Dear colleague,

An elliptical hole with semi-axes $a$ and $b$, in a membrane under uniaxial tension $S$, carries the peak edge stress $Sh(a+b+h)/(ab)$. Here $h$ is half the width that the hole presents across the load. This letter derives that formula, takes it to its limits in each parameter, and puts in numbers for a photonic-crystal hole in a model nitride membrane.

\section*{Premises and dimensional analysis}

The membrane is a flat, isotropic, linearly elastic sheet in plane stress, large enough to count as infinite. It holds one hole with a traction-free edge. The $x$ axis lies along $a$, the $y$ axis along $b$, and either may be the longer. Far from the hole the stress is a tension $S$ whose direction makes the angle $\beta$ with the $x$ axis. Tension is positive. An edge point is
\begin{equation}
x=a\cos\theta,\qquad y=b\sin\theta ,
\end{equation}
so $\theta$ is the eccentric angle, which differs from the polar angle unless $a=b$ or the point lies on an axis.

The edge stress $\sigma$ could depend on $S$, $a$, $b$, $\beta$, $\theta$, Young's modulus $E$ and Poisson's ratio $\nu$. Linearity makes $\sigma/S$ independent of $S$. What remains is dimensionless, and $E$ has no partner to cancel its unit, so
\begin{equation}
\frac{\sigma}{S}=f\!\left(\frac ab,\beta,\theta,\nu\right).
\end{equation}
Scaling the whole hole up or down therefore leaves its edge stress unchanged. The solution below removes $\nu$ as well.

\section*{The solution}

With $z=x+iy$, two analytic functions $\varphi$ and $\psi$ give the stresses:
\begin{equation}
\begin{aligned}
\sigma_{xx}+\sigma_{yy}&=4\,\mathrm{Re}\,\varphi'(z),\\
\sigma_{yy}-\sigma_{xx}+2i\sigma_{xy}&=2[\bar z\varphi''(z)+\psi'(z)].
\end{aligned}
\end{equation}
The far tension requires $\varphi\to Sz/4$ and $\psi\to-\tfrac12Se^{-2i\beta}z$. A free edge requires $\varphi+z\overline{\varphi'(z)}+\overline{\psi}=0$ there, once an additive constant is absorbed in $\psi$.

The map
\begin{equation}
z=R\left(\zeta+\frac m\zeta\right),\quad R=\frac{a+b}2,\quad m=\frac{a-b}{a+b}
\end{equation}
carries the region $|\zeta|>1$ onto the sheet outside the hole, and $\zeta=e^{i\theta}$ is the edge. Try
\begin{equation}
\varphi=\frac{SR}4\left(\zeta+\frac A\zeta\right).
\end{equation}
On the edge $\bar\zeta=1/\zeta$. The conjugate of the free-edge condition then fixes $\psi$:
\begin{equation}
\psi=-\frac{SR}4\left[\frac1\zeta+\bar A\zeta+\left(\frac1\zeta+m\zeta\right)\frac{\zeta^2-A}{\zeta^2-m}\right].
\end{equation}
Its poles lie inside the unit circle, because $|m|<1$. At large $\zeta$ it tends to $-\tfrac14SR(\bar A+m)\zeta$, which matches the far tension when $A=2e^{2i\beta}-m$. Neither function contains a logarithm, so the displacements are single-valued, and no elastic constant has entered.

The stress normal to the edge vanishes, so the stress along the edge equals $\sigma_{xx}+\sigma_{yy}$. Evaluating $4\,\mathrm{Re}\,\varphi'(z)$ at $\zeta=e^{i\theta}$ gives
\begin{equation}
\frac\sigma S=\frac{1-m^2+2m\cos2\beta-2\cos2(\theta-\beta)}{1-2m\cos2\theta+m^2}.
\label{edge}
\end{equation}

\section*{Aspect ratio, with the load across $a$}

Set $\beta=\pi/2$ and return to $a$ and $b$. Equation (\ref{edge}) becomes
\begin{equation}
\frac\sigma S=-1+\frac{2b(a+b)}{a^2\tan^2\theta+b^2}.
\label{profile}
\end{equation}
The maximum is at $\theta=0$, the end of the axis $a$. The radius of curvature there is $\rho=b^2/a$, and
\begin{equation}
\frac{\sigma_{\max}}S=1+\frac{2a}b=1+2\sqrt{\frac a\rho}.
\end{equation}

This peak has three regimes.

\textit{Narrow across the load, $a\ll b$.} The peak tends to $S$, with leading correction $2Sa/b$.

\textit{Nearly circular.} For $a/b=1+\epsilon$ the peak is $S(3+2\epsilon)$. Around the whole edge, the expansion to first order in $m$ is
\begin{equation}
\frac\sigma S=1+2\cos2\theta+2m(\cos2\theta+\cos4\theta)+O(m^2),
\end{equation}
where $m=\epsilon/2$ to the same order. A small ellipticity thus adds a fourth harmonic to the second harmonic of the circle.

\textit{Wide across the load, $a\gg b$.} The peak tends to $2Sa/b$, with correction $S$.

The terms $1$ and $2a/b$ are equal at $a/b=1/2$, which is the crossover between the outer regimes. The growth law depends on what you hold fixed as you lengthen $a$. At fixed $b$ the excess over $S$ grows as $a$; at fixed tip radius it grows as $\sqrt a$; at fixed shape it stays constant.

Equation (\ref{profile}) also gives the extent of the peak. The quantity $\sigma+S$ falls to half its maximum at $\tan\theta=b/a$, at the height
\begin{equation}
y_{1/2}=\frac{b^2}{\sqrt{a^2+b^2}}
\end{equation}
above the axis. This height tends to $\rho$ when $a\gg b$. The edge stress changes sign at $\tan\theta_0=\sqrt{b(2a+b)}/a$ and reaches $-S$ at the ends of the axis $b$, whatever the aspect ratio.

Take $a=200$~nm and $b=80$~nm, with an assumed tension $S=0.8$~GPa. All stresses in GPa below belong to this model. The tip radius is 32~nm and the peak is 6$\,S$, or 4.80~GPa. Its half-height lies 29.7~nm above the axis.

\section*{Angle of the load}

For an oblique load the peak moves away from the end of the axis. Its value follows without differentiation. Write $\sigma=FS$ and
\begin{equation}
N=1-2m\cos2\beta+m^2 .
\end{equation}
Equation (\ref{edge}) then reads
\begin{equation}
2\cos2(\theta-\beta)-2mF\cos2\theta=2-N-F(1+m^2).
\end{equation}
The left side is a sinusoid in $2\theta$ with amplitude $2\sqrt{1-2mF\cos2\beta+m^2F^2}$. A real $\theta$ exists when the right side does not exceed this amplitude in magnitude. Squaring and collecting terms turns that condition into
\begin{equation}
(1-m^2)^2F^2-2(1-m^2)NF+N^2-4N\le0 .
\end{equation}
The attainable $F$ lie between the roots $(N\pm2\sqrt N)/(1-m^2)$. Now define
\begin{equation}
h=\sqrt{a^2\sin^2\beta+b^2\cos^2\beta},
\end{equation}
which is half the width of the ellipse measured perpendicular to the load. Since $N=4h^2/(a+b)^2$ and $1-m^2=4ab/(a+b)^2$, the extreme edge stresses are
\begin{equation}
\frac{\sigma_{\max}}S=\frac{h(h+a+b)}{ab},\qquad
\frac{\sigma_{\min}}S=\frac{h(h-a-b)}{ab}.
\label{extreme}
\end{equation}
The maximum sits where $e^{2i\theta}$ has the phase of $mF-e^{2i\beta}$, with $F=\sigma_{\max}/S$.

For $a>b$ the angle has two end regimes. Expansion of $h$ about each end gives
\begin{equation}
\frac{\sigma_{\max}}S=1+\frac{2b}a+\frac{(a+3b)(a^2-b^2)}{2ab^2}\,\beta^2+\dots
\end{equation}
near $\beta=0$ and, with $\delta=\pi/2-\beta$,
\begin{equation}
\frac{\sigma_{\max}}S=1+\frac{2a}b-\frac{(3a+b)(a^2-b^2)}{2a^2b}\,\delta^2+\dots
\end{equation}
near $\delta=0$. Both corrections are quadratic, so a small alignment error enters in second order. For $a\gg b$ the first coefficient grows as $a^2/(2b^2)$ and the second as $3a/(2b)$. The orientation with the long axis along the load has the lower peak, but its coefficient grows faster with aspect ratio.

A slender hole has a third regime between these ends. If $b\to0$ at fixed $a$ and fixed $\beta$ between $0$ and $\pi/2$, then $h\to a\sin\beta$ and
\begin{equation}
\frac{\sigma_{\max}}S=\frac ab\sin\beta\,(1+\sin\beta)+\sin\beta+O(b/a).
\end{equation}
The crossover lies where the two terms in $h^2$ are equal, at $\tan\beta=b/a$. For your hole this is 21.8$^\circ$. The table evaluates equation (\ref{extreme}) for the same hole.

\begin{center}
\begin{tabular}{cccc}
$\beta$ & $\sigma_{\max}/S$ & $\sigma_{\min}/S$ & $\sigma_{\max}$ (GPa)\\ \hline
$0$ & 1.80 & −1 & 1.44\\
$\pi/6$ & 3.05 & −1.20 & 2.44\\
$\pi/3$ & 5.09 & −1.14 & 4.07\\
$\pi/2$ & 6 & −1 & 4.80
\end{tabular}
\end{center}

At $\beta=\pi/6$ the maximum lies at $\theta=-23.5^\circ$ and at the opposite point of the edge. An error of $\pi/36$ from $\beta=\pi/2$ lowers the peak by 0.0271$\,S$ according to equation (\ref{extreme}), and by 0.0272$\,S$ according to its quadratic expansion.

The peak edge stress $\sigma_{\max}/S$ from equation (\ref{extreme}) is plotted against the load angle $\beta$ for your hole, with $a/b=2.5$, and for holes with $a/b=1$ and $a/b=5$. The circle gives a level line. A longer axis $a$ lowers the peak when the load lies along it and raises the peak when the load lies across it.

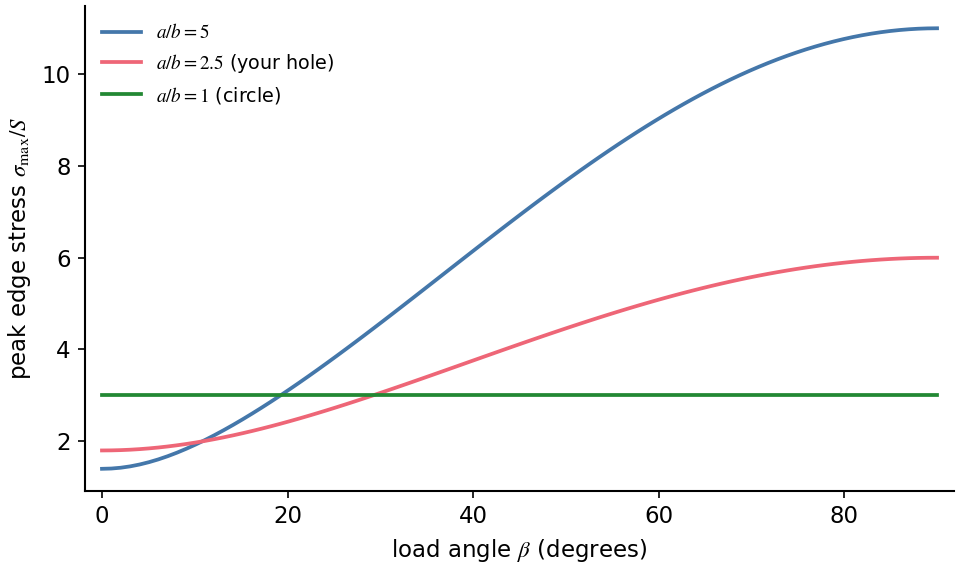

\section*{A second tension}

Let the membrane carry tensions $S_x$ along $a$ and $S_y$ along $b$. Superposing the two aligned solutions gives
\begin{equation}
\sigma=-S_x-S_y+2(a+b)\,\frac{b^2(S_y/b)+a^2\tan^2\theta\,(S_x/a)}{b^2+a^2\tan^2\theta}.
\end{equation}
The fraction is a weighted mean of $S_y/b$ and $S_x/a$. The extreme stresses therefore sit at the ends of the axes:
\begin{equation}
\sigma_a=S_y\left(1+\frac{2a}b\right)-S_x,\qquad
\sigma_b=S_x\left(1+\frac{2b}a\right)-S_y .
\end{equation}

When $S_x\ll S_y$, the uniaxial peak is lowered by $S_x$. When $S_x\gg S_y$, the peak has moved to the end of $b$ and is lowered by $S_y$. The crossover is at
\begin{equation}
\frac{S_x}{S_y}=\frac ab .
\end{equation}
There the two members of the mean coincide, and the edge carries the uniform stress $S_x+S_y$.

This crossover is also a design rule. For fixed positive tensions, $\sigma_a$ rises with $a/b$ while $\sigma_b$ falls. The larger of the two is smallest where they meet. Among ellipses aligned with the tensions, the one with $a/b=S_x/S_y$ thus has the lowest peak. If $a/b$ misses this value by a small fraction $\eta$, the peak rises by $2S_x\eta$ for $\eta>0$ and by $2S_y|\eta|$ for $\eta<0$, to first order. The minimum is a kink, so a shape error enters linearly, unlike the alignment error above.

With equal tensions $S$ along both axes, your hole has a peak of $2Sa/b$, or 4~GPa. If $S_y=S$ and $S_x$ is raised to $Sa/b$, the whole edge carries 2.80~GPa.

\section*{Distance from the hole}

Return to one tension, $S$ along $y$. On the $x$ axis beyond the hole, $\zeta$ is real, and the sum of the in-plane stresses exceeds its far value $S$ by
\begin{equation}
\Delta=S\,\frac{2a(a+b)}{w(x+w)},\qquad w=\sqrt{x^2-a^2+b^2}.
\end{equation}
Let $s=x-a$ be the distance from the edge. Close to it,
\begin{equation}
\Delta=\frac{2Sa}b\left[1-\frac{(a+b)s}{b^2}+\dots\right],
\end{equation}
so the initial decay length is $b^2/(a+b)$. Far away,
\begin{equation}
\Delta=\frac{Sa(a+b)}{x^2}\left[1+\frac{3(a^2-b^2)}{4x^2}+\dots\right].
\label{far}
\end{equation}

For $a\gg b$ an intermediate range opens, $\rho\ll s\ll a$. There $w\to\sqrt{2as}$ and
\begin{equation}
\Delta\to S\sqrt{\frac{2a}s}.
\end{equation}
This law meets the edge value $2Sa/b$ at $s=\rho/2$. It meets the slender far law $Sa^2/s^2$ at $s=2^{-1/3}a$. The tip radius sets the inner crossover and the length of the hole sets the outer one.

For your hole the initial decay length is 22.9~nm. At $x=900$~nm, taken as the centre of the next lattice site, the isolated hole gives $\Delta/S=0.0714$. The leading term of equation (\ref{far}) gives 0.0691, and the first correction brings it to 0.0713.

\section*{Where size and stiffness return}

The displacement $(u,v)$ obeys
\begin{equation}
\frac E{1+\nu}(u+iv)=\frac{3-\nu}{1+\nu}\,\varphi-z\overline{\varphi'(z)}-\overline\psi .
\end{equation}
On the free edge the last two terms add up to $+\varphi$, so $u+iv=4\varphi/E$. For $\beta=\pi/2$ this gives
\begin{equation}
u=-\frac{Sa}E\cos\theta,\qquad v=\frac{S(2a+b)}E\sin\theta .
\end{equation}
As a check, the edge strain at $\theta=0$ is $(dv/d\theta)/b=S(1+2a/b)/E$, the peak stress divided by $E$.

These displacements start from the unstressed sheet. Your hole is etched into a film that is already stretched, so the uniform displacement $u=-\nu Sx/E$, $v=Sy/E$ must be subtracted. With the far tension held at $S$ during the etch, the semi-axes change to first order in $S/E$ by
\begin{equation}
\Delta b=\frac{2aS}E,\qquad \Delta a=-(1-\nu)\frac{aS}E .
\end{equation}
Both changes scale with $a$. The relative widening $\Delta b/b=2(a/b)S/E$ is proportional to the aspect ratio, and the relative shortening does not depend on it.

With an assumed $E=250$~GPa and an assumed $\nu=0.25$, the model hole widens by $\Delta b=1.28$~nm, and $a$ shrinks by 0.480~nm. To cancel the shape change to first order, draw the hole with semi-axes $a-\Delta a$ and $b-\Delta b$.